Inferring saturating damage in arsenic-implanted silicon

1. The readings

Arsenic ions enter silicon that starts undamaged. The defect density n is read in one fixed depth cell after three doses. The readings are made for this exercise and rounded as data are:

dose 4.0 × 10¹³ cm⁻²: n₀ = 1.98 × 10²¹ cm⁻³
dose 8.0 × 10¹³ cm⁻²: n₁ = 3.30 × 10²¹ cm⁻³
dose 1.6 × 10¹⁴ cm⁻²: n₂ = 4.79 × 10²¹ cm⁻³

Call the middle dose D₁, so the three doses are D₁/2, D₁ and 2D₁. Each reading has a relative standard uncertainty s = 1 percent, rounding included. The reading errors are independent, and the doses are taken as known.

Two parameters are sought. The generation coefficient g is the number of defects per volume created per unit dose, before recombination with existing damage; its unit is cm⁻¹. The saturation density n_s sets the recombination: at existing density n, a fraction n/n_s of the new defects recombines. Both are taken as constant over the dose range, and no defects anneal between ion impacts.

2. From recombination to a curve

Pause and predict: a small dose dD creates g dD defects per volume. How many remain?

The fraction 1 − n/n_s remains, so

dn/dD = g (1 − n/n_s).

Let f = 1 − n/n_s. Then df/dD = −(g/n_s) f, and the undamaged start gives f(0) = 1. Hence f = exp(−gD/n_s), and

n(D) = n_s [1 − exp(−gD/n_s)].

The initial slope is g, and the density tends to n_s at large dose.

3. Inverting the curve

Pause and predict: which combination of n₁ and n₂ removes n_s?

Try the ratio. Write q = exp(−gD₁/n_s). Then n₁ = n_s(1 − q) and n₂ = n_s(1 − q²), so n₂/n₁ = 1 + q. This gives

q = n₂/n₁ − 1,
n_s = n₁/(1 − q) = n₁²/(2n₁ − n₂),
g = n_s L/D₁, with L = ln(1/q).

Positive, finite parameters require 0 < q < 1, that is n₁ < n₂ < 2n₁. The readings satisfy this and yield

q = 0.452,
n_s = 6.02 × 10²¹ cm⁻³,
g = 5.98 × 10⁷ cm⁻¹.

The reading n₀ has not been used yet. Pause and predict its value from q and n_s.

Half the dose D₁ turns q into √q, so the model gives n_s(1 − √q) = 1.97 × 10²¹ cm⁻³. This differs from n₀ by less than the standard uncertainty of n₀, so the third reading is compatible with the model.

4. How reading errors reach the parameters

Let ε₁ and ε₂ be the small relative errors of n₁ and n₂, and keep first-order terms. Since 1 + q = n₂/n₁,

δq = (1 + q)(ε₂ − ε₁).

Pause and predict: if n₂ is read too high, does n_s come out too high or too low?

Differentiating n_s = n₁/(1 − q) gives δn_s/n_s = ε₁ + δq/(1 − q). With A = 2q/(1 − q), for which (1 + q)/(1 − q) = 1 + A, this becomes

δn_s/n_s = −A ε₁ + (1 + A) ε₂.

So n_s comes out too high. For g, use δL = −δq/q and define P = (1 + q)/(qL). Then

δg/g = δn_s/n_s + δL/L = (P − A) ε₁ + (1 + A − P) ε₂.

In each line the coefficients add up to 1, because a common scale error in both densities scales n_s and g alike.

Here A = 1.65 and P = 4.04. Independent errors add in squares:

σ(n_s)/n_s = s √[A² + (1 + A)²] = 3.1 percent,
σ(g)/g = s √[(P − A)² + (1 + A − P)²] = 2.8 percent.

The errors of the two parameters are linked, since both come from the same readings. Their correlation coefficient is

ρ = [−A(P − A) + (1 + A)(1 + A − P)] s² / {[σ(n_s)/n_s] [σ(g)/g]} = −0.88.

The negative sign means that an overestimated n_s tends to go with an underestimated g.

5. Choosing the doses

Keep the ratio of the two doses at 2. Pause and predict: which parameter is lost if both doses are very small, and which if both are very large?

At small dose q → 1 and L → 0. Then A = 2/L − 1 + O(L) and P = 2/L + 1 + O(L). The error of n_s diverges, but the difference P − A tends to 2, so δg/g → 2ε₁ − ε₂. The slope survives and the saturation density is lost.

At large dose q → 0, so A → 0 and δn_s/n_s → ε₂. Now qL → 0 and P diverges: the saturation density survives and g is lost.

Which middle dose D₁ determines both parameters well? The plot shows their relative standard uncertainties against D₁, with the second dose kept at 2D₁, s = 1 percent, and n_s and g fixed at the values inferred in section 3. Raising the doses improves n_s but worsens g, and the two curves cross close to the D₁ of the readings.

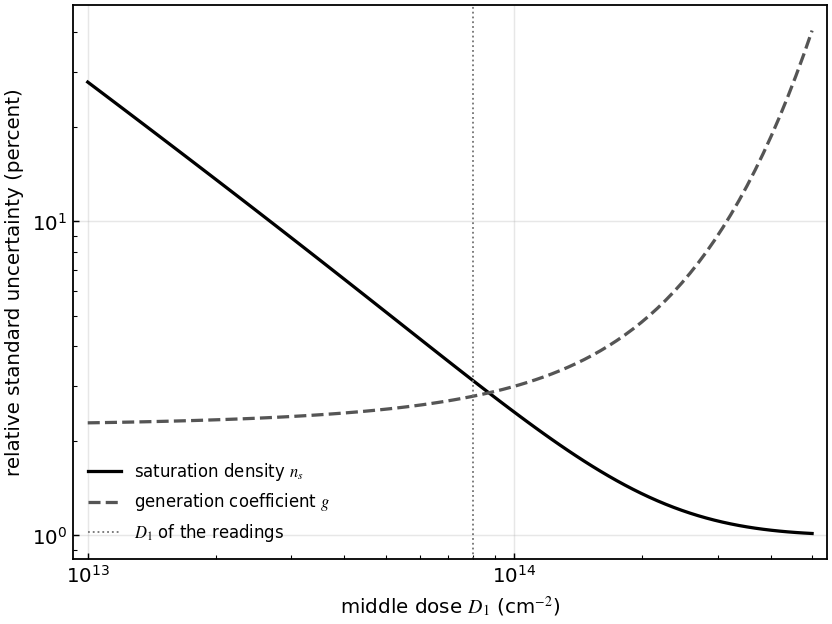

6. The amorphisation dose

Let the cell count as amorphous once n reaches an assumed threshold n_a = 5 × 10²¹ cm⁻³. This threshold lies below the inferred n_s, so the curve reaches it at

D_a = (n_s/g) M, with M = −ln(1 − n_a/n_s).

The model's amorphisation dose is D_a = 1.79 × 10¹⁴ cm⁻², above the largest dose in the data.

Pause and predict: may the uncertainties of n_s and g be combined in squares, as if independent?

Write u = n_a/n_s and K = u/[(1 − u)M]. At fixed n_a,

δD_a/D_a = (1 − K) δn_s/n_s − δg/g.

Inserting the reading errors gives

δD_a/D_a = (KA − P) ε₁ + [P − K(1 + A)] ε₂.

The relative standard uncertainty is therefore s √{(KA − P)² + [P − K(1 + A)]²} = 3.3 percent. Treating n_s and g as independent would give 6.2 percent. The reason is K = 2.77, which exceeds 1: raising either parameter alone lowers D_a, while their errors tend to have opposite signs and partly cancel. The correlation must be carried along.

7. Practice: data from a stepped simulation

Suppose the same densities came from a Monte Carlo program that updates the damage after each dose increment ΔD = 1.0 × 10¹³ cm⁻² by

n ← n + g_step ΔD (1 − n/n_s).

This increment divides D₁ evenly. Does the inversion of section 3 return the program's n_s and g_step? Predict before reading on.

Answer. Each update multiplies 1 − n/n_s by 1 − h, where h = g_step ΔD/n_s and 0 < h < 1. After D₁/ΔD updates this factor has become

q = (1 − h)^(D₁/ΔD),

and after twice as many it is q². The ratio n₂/n₁ is again 1 + q, so n_s is recovered without a stepping error. The generation coefficient in the program is

g_step = (n_s/ΔD) [1 − exp(−gΔD/n_s)],

where g is the value from the continuous curve. Because 1 − exp(−x) < x for x > 0, g_step is smaller than g. Here g_step = 5.69 × 10⁷ cm⁻¹, lower by 4.8 percent. This shift exceeds the standard uncertainty of g found in section 4, so data from the stepped program call for the stepped formula.